PHASE AND AMPLITUDE TOLERANCE OF A SPIN-WAVE MAJORITY GATE

QUESTION

Three coherent spin waves of equal nominal amplitude meet at the output of a waveguide. Each carries one bit, encoded as phase 0 or phase π. The detector reads the sign of the in-phase component of the summed wave. Each relative amplitude error has magnitude at most a, and each phase error has magnitude at most d.

(a) Express the in-phase output through the three bits and the errors.
(b) For 0 ≤ a < 1 and 0 ≤ d < π/2, show that the output has the majority sign for every input word and every permitted set of errors if and only if

2(1 − a) cos d > 1 + a.

(c) Show that the gate fails if a ≥ 1 or d ≥ π/2.
(d) Solve the criterion for the amplitude tolerance and for the phase tolerance, and treat equal amplitudes.
(e) Find how a detector offset, a reference phase error and a larger odd number of inputs change the criterion.
(f) Apply the result to a model CoFeB waveguide with a path-length phase error of 10°.

PREMISES AND CONVENTIONS

P1. The waves are linear: the signal at the output is the sum of the signals that the three inputs would produce separately.

P2. All three waves have the same angular frequency ω and travel in the same guided mode with wave number k = 2π/λ, where λ is the wavelength. The phase of a wave falls by k per unit length of path.

P3. Bit b_j, with j = 1, 2, 3, is launched with phase πb_j. Thus b_j = 0 gives phase 0 and b_j = 1 gives phase π. The sign s_j = (−1)^(b_j) is +1 for bit 0 and −1 for bit 1.

P4. The amplitude of wave j at the output is U(1 + ε_j), where U > 0 is the nominal amplitude and |ε_j| ≤ a. Differences in excitation and in attenuation are both contained in ε_j, because the amplitude is defined at the output.

P5. The phase error of wave j at the output is δ_j, with |δ_j| ≤ d. Angles in formulas are in radians unless a degree sign is written.

P6. The six errors ε_1, ε_2, ε_3, δ_1, δ_2, δ_3 may take any values within their bounds, independently of one another and of the bits. The bounds themselves may be reached.

P7. A positive in-phase output is read as bit 0 and a negative one as bit 1. A zero output gives no decision and counts as a failure.

SOLUTION

(a) The in-phase output

Let the nominal path length be L for every input, and let the actual length of path j be L + ΔL_j. By P2 and P3, wave j reaches the output with phase

ωt − k(L + ΔL_j) + πb_j = ωt − kL + πb_j + δ_j, where δ_j = −kΔL_j.

A path-length error therefore produces a phase error of magnitude

|δ_j| = 2π|ΔL_j|/λ.

This is one source of phase error. The derivation below uses the bound on δ_j and holds for any source that respects P5 and P6.

By P1 and P4 the signal at the output is

u(t) = U Σ_j (1 + ε_j) cos(ωt − kL + πb_j + δ_j).

The detector multiplies this signal by the reference cos(ωt − kL) and averages over one period T = 2π/ω. With the normalisation 2/U, the dimensionless in-phase output is

Y = [2/(UT)] ∫₀ᵀ u(t) cos(ωt − kL) dt.

For each wave, use the identity

2 cos α cos β = cos(α − β) + cos(α + β),

with α = ωt − kL + πb_j + δ_j and β = ωt − kL. The difference α − β = πb_j + δ_j does not depend on time, so its cosine is unchanged by the average. The sum α + β advances by 4π during one period, so its cosine averages to zero. Hence

Y = Σ_j (1 + ε_j) cos(πb_j + δ_j).

Since b_j is 0 or 1, cos(πb_j + δ_j) = (−1)^(b_j) cos δ_j. The output becomes

Y = s_1 g_1 + s_2 g_2 + s_3 g_3, with g_j = (1 + ε_j) cos δ_j.   (1)

Each input thus contributes its own sign s_j, weighted by a factor g_j that contains its errors. Without errors every g_j equals 1, and Y is the sum of the three signs:

three bits 0: Y = 3
two bits 0 and one bit 1: Y = 1
one bit 0 and two bits 1: Y = −1
three bits 1: Y = −3

In all four classes, which together contain the eight input words, the sign of Y is the sign of the majority. The error-free gate is therefore a majority gate.

(b) The criterion

Step 1: bounds on one weight.

Take 0 ≤ a < 1 and 0 ≤ d < π/2. The amplitude factor satisfies

0 < 1 − a ≤ 1 + ε_j ≤ 1 + a.

The cosine is even and decreases from 0 to π/2, so |δ_j| ≤ d gives

0 < cos d ≤ cos δ_j ≤ 1.

All the quantities in these two chains are positive, so the chains may be multiplied term by term:

(1 − a) cos d ≤ g_j ≤ 1 + a.   (2)

Write g₋ = (1 − a) cos d and g₊ = 1 + a. The lower bound is reached for ε_j = −a and |δ_j| = d. The upper bound is reached for ε_j = a and δ_j = 0. The weakest contribution thus needs the full phase error, whereas the strongest one needs no phase error at all.

Step 2: reduction to the majority sign.

Let m = +1 if most bits are 0, and m = −1 if most bits are 1. The output is correct exactly when mY > 0. From (1),

mY = Σ_j (m s_j) g_j.

The factor m s_j is +1 for an input that belongs to the majority and −1 for an input that opposes it. Exchanging all bits 0 and 1 reverses m and every s_j and leaves mY unchanged. Two classes of input words remain: unanimous words and divided words.

Step 3: unanimous words.

All three factors m s_j equal +1, so (2) gives

mY = g_1 + g_2 + g_3 ≥ 3g₋ > 0.

A unanimous word is read correctly for every permitted set of errors, under the bounds on a and d taken in Step 1.

Step 4: divided words.

Let inputs p and q form the majority and let input r oppose it. Then

mY = g_p + g_q − g_r.

The smallest value follows from the smallest g_p, the smallest g_q and the largest g_r. By (2),

mY ≥ 2g₋ − g₊ = 2(1 − a) cos d − (1 + a).

Define this lower bound as the margin

M(a, d) = 2(1 − a) cos d − (1 + a).   (3)

Step 5: the criterion is sufficient.

If M > 0, every divided word gives mY ≥ M > 0. Every unanimous word gives mY > 0 by Step 3. The output then has the majority sign in every case.

Step 6: the criterion is necessary.

Suppose M ≤ 0. Choose a divided word and the errors

ε_p = ε_q = −a, |δ_p| = |δ_q| = d, ε_r = a, δ_r = 0.

P6 permits this combination, because the errors are independent and may reach their bounds. It gives g_p = g_q = g₋ and g_r = g₊, hence mY = M ≤ 0. If M < 0, the output has the minority sign. If M = 0, the output vanishes and P7 counts a failure. At least one permitted case is therefore wrong.

Steps 5 and 6 together prove that the gate is correct in every case if and only if

2(1 − a) cos d > 1 + a, for 0 ≤ a < 1 and 0 ≤ d < π/2.   (4)

The inequality is strict because equality produces a zero output. The signs of δ_p and δ_q do not enter, since the in-phase component depends on the phase error through an even function.

The margin has a further meaning. A unanimous word gives at least 3g₋, and

3g₋ − M = g₋ + g₊ > 0.

Hence M is the smallest value of mY over all eight words and all permitted errors, and not over the divided words alone.

(c) The limits on a and d

If a ≥ 1, the choice ε_1 = ε_2 = ε_3 = −1 is permitted. All three amplitudes vanish, so Y = 0 for every word, and the gate fails by P7.

If d ≥ π/2, the choice δ_1 = δ_2 = δ_3 = π/2 with ε_1 = ε_2 = ε_3 = 0 is permitted. Every g_j vanishes, and again Y = 0 for every word.

The conditions a < 1 and d < π/2 are therefore necessary for a gate that is correct in every case. Within them, (4) decides.

(d) Amplitude tolerance and phase tolerance

Amplitude tolerance at a given phase error.

Expand (4) and collect the terms in a:

2 cos d − 1 > a(2 cos d + 1).

Since cos d > 0, the factor 2 cos d + 1 is positive, and division by it keeps the direction of the inequality:

a < a_max(d) = (2 cos d − 1)/(2 cos d + 1) = 1 − 2/(2 cos d + 1).   (5)

The last form shows that a_max decreases as d grows from 0 to π/2, because cos d decreases. At d = 0 it equals 1/3. Perfectly phased waves therefore tolerate relative amplitude errors below one third.

For a small phase error, cos d = 1 − d²/2 + O(d⁴), so 2 cos d + 1 = 3 − d² + O(d⁴). Then

2/(2 cos d + 1) = (2/3)(1 + d²/3) + O(d⁴),

and (5) becomes

a_max(d) = 1/3 − (2/9)d² + O(d⁴), with d in radians.   (6)

The term linear in d is absent, so the phase error reduces the amplitude tolerance in second order.

The full amplitude tolerance (5) is compared with its second-order form (6), without the O(d⁴) remainder, as the phase error bound d grows from 0 to 60°. Both curves start at 1/3 with zero slope, and the second-order form then lies increasingly above the full result. At d = 60°, where the full tolerance vanishes, the second-order form still gives 0.090.

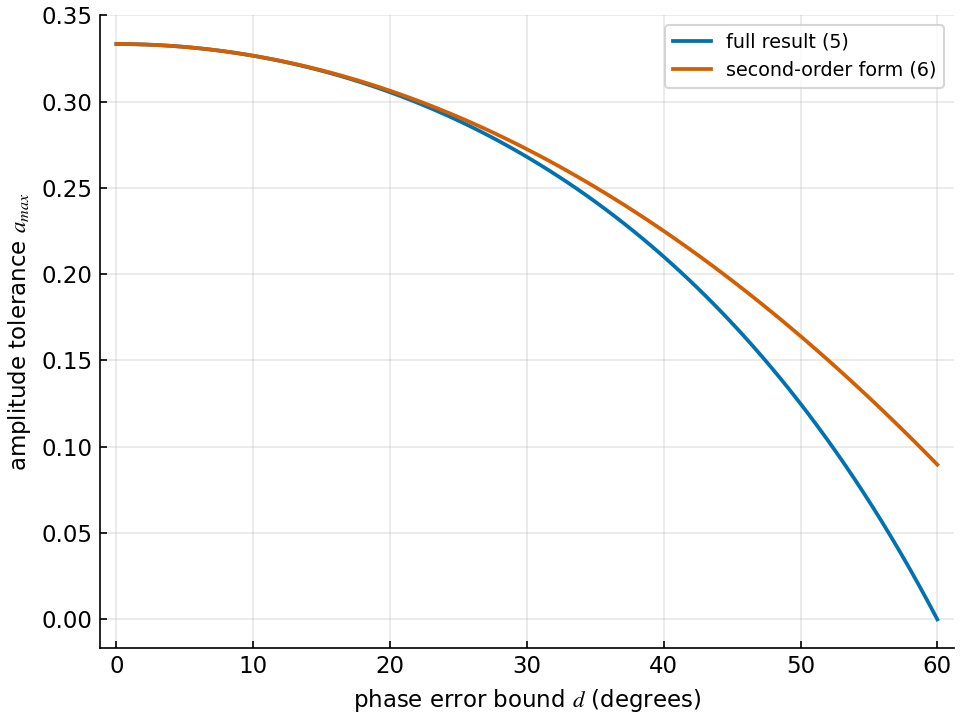

Phase tolerance at a given amplitude error.

Since 1 − a > 0, division of (4) by 2(1 − a) gives

cos d > (1 + a)/[2(1 − a)] = 1/(1 − a) − 1/2.

The right side increases with a and reaches 1 at a = 1/3. For a ≥ 1/3 no phase error bound d ≥ 0 satisfies the inequality, because cos d ≤ 1. For 0 ≤ a < 1/3 the right side lies between 1/2 and 1. The cosine decreases on the interval from 0 to π/2, so

d < d_max(a) = arccos{(1 + a)/[2(1 − a)]}, for 0 ≤ a < 1/3.   (7)

Equal amplitudes.

With a = 0, equation (7) gives cos d > 1/2, that is

d < π/3, or d < 60°.

At this limit each majority wave contributes 1/2 to mY. The two together cancel the opposing wave, whose contribution is −1.

(e) Three extensions

Detector offset.

Let the detector decide on the sign of Y + v, where the offset v may take any value with |v| ≤ v₀, independently of the waves. Then

m(Y + v) ≥ M − v₀.

The bound is reached by the errors of Step 6 together with v = −m v₀. The decision is therefore correct in every case if and only if M > v₀:

2(1 − a) cos d − (1 + a) > v₀.   (8)

The margin M is thus the offset, in units of the nominal amplitude of one wave, below which the offset bound has to stay.

Reference phase error.

Let the reference be cos(ωt − kL + ρ), with |ρ| ≤ ρ₀ and with ρ independent of the other errors. The difference of the two phases in part (a) becomes πb_j + δ_j − ρ, so

g_j = (1 + ε_j) cos(δ_j − ρ), with |δ_j − ρ| ≤ d + ρ₀.

If d + ρ₀ < π/2, Steps 1 to 5 apply with d replaced by d + ρ₀. A sufficient condition is

2(1 − a) cos(d + ρ₀) > 1 + a.   (9)

For ρ₀ ≤ d this condition is also necessary. Choose ρ = −ρ₀, δ_p = δ_q = d and δ_r = −ρ₀, which P5 permits because ρ₀ ≤ d. The two majority waves then have phase d + ρ₀ relative to the reference, and the opposing wave has phase 0. With ε_p = ε_q = −a and ε_r = a, the output mY equals the left side of (9) minus its right side. The phase errors of path and reference therefore add directly in the worst case.

Larger odd number of inputs.

Let an odd number N ≥ 3 of waves meet, write K = (N − 1)/2, and keep the premises for each of them. If P inputs form the majority, then P ≥ K + 1, and the smallest value of mY is

P g₋ − (N − P) g₊.

One more member in the majority raises this value by g₋ + g₊ > 0. The narrowest majority, P = K + 1, is therefore the worst case, and the gate is correct in every case if and only if

(K + 1)(1 − a) cos d > K(1 + a).   (10)

For K = 1 this is (4). For equal amplitudes it reads cos d > K/(K + 1). The right side grows with K, so the permitted phase error shrinks as inputs are added.

(f) Numerical illustration: model CoFeB waveguide

The path-length phase error is given as d = 10° for each of the three paths. The model waveguide has an assumed wavelength λ = 200 nm and an assumed bound a = 0.1 on the relative amplitude error at the output. The reference phase is taken as free of error. The results belong to this model.

Path length. From |δ_j| = 2π|ΔL_j|/λ, the given phase error corresponds to a path-length error of

ΔL = λd/(2π) = 5.56 nm.

Criterion. The two sides of (4) are

2(1 − a) cos d = 1.77,
1 + a = 1.10.

The left side is larger, so the gate gives the majority sign for all eight input words and all permitted errors.

Margin. By (3), the smallest correct-sign output is

M = 1.77 − 1.10 = 0.673,

in units of the nominal amplitude of one wave. It occurs when two majority waves of relative amplitude 0.900 arrive with phase errors of magnitude 10° and the opposing wave of relative amplitude 1.10 arrives without phase error. The error-free output for the same word is 1. By (8), a detector offset bound below 0.673 leaves every decision correct. For a unanimous word the smallest output is 3(1 − a) cos d = 2.66.

Tolerances. At the given phase error, (5) permits relative amplitude errors below

a_max = 0.327.

At the assumed amplitude error, (7) permits phase errors below

d_max = 52.3°,

which corresponds to path-length errors below λd_max/(2π) = 29.1 nm. The assumed a lies below a_max and the given d lies below d_max, in agreement with the positive margin.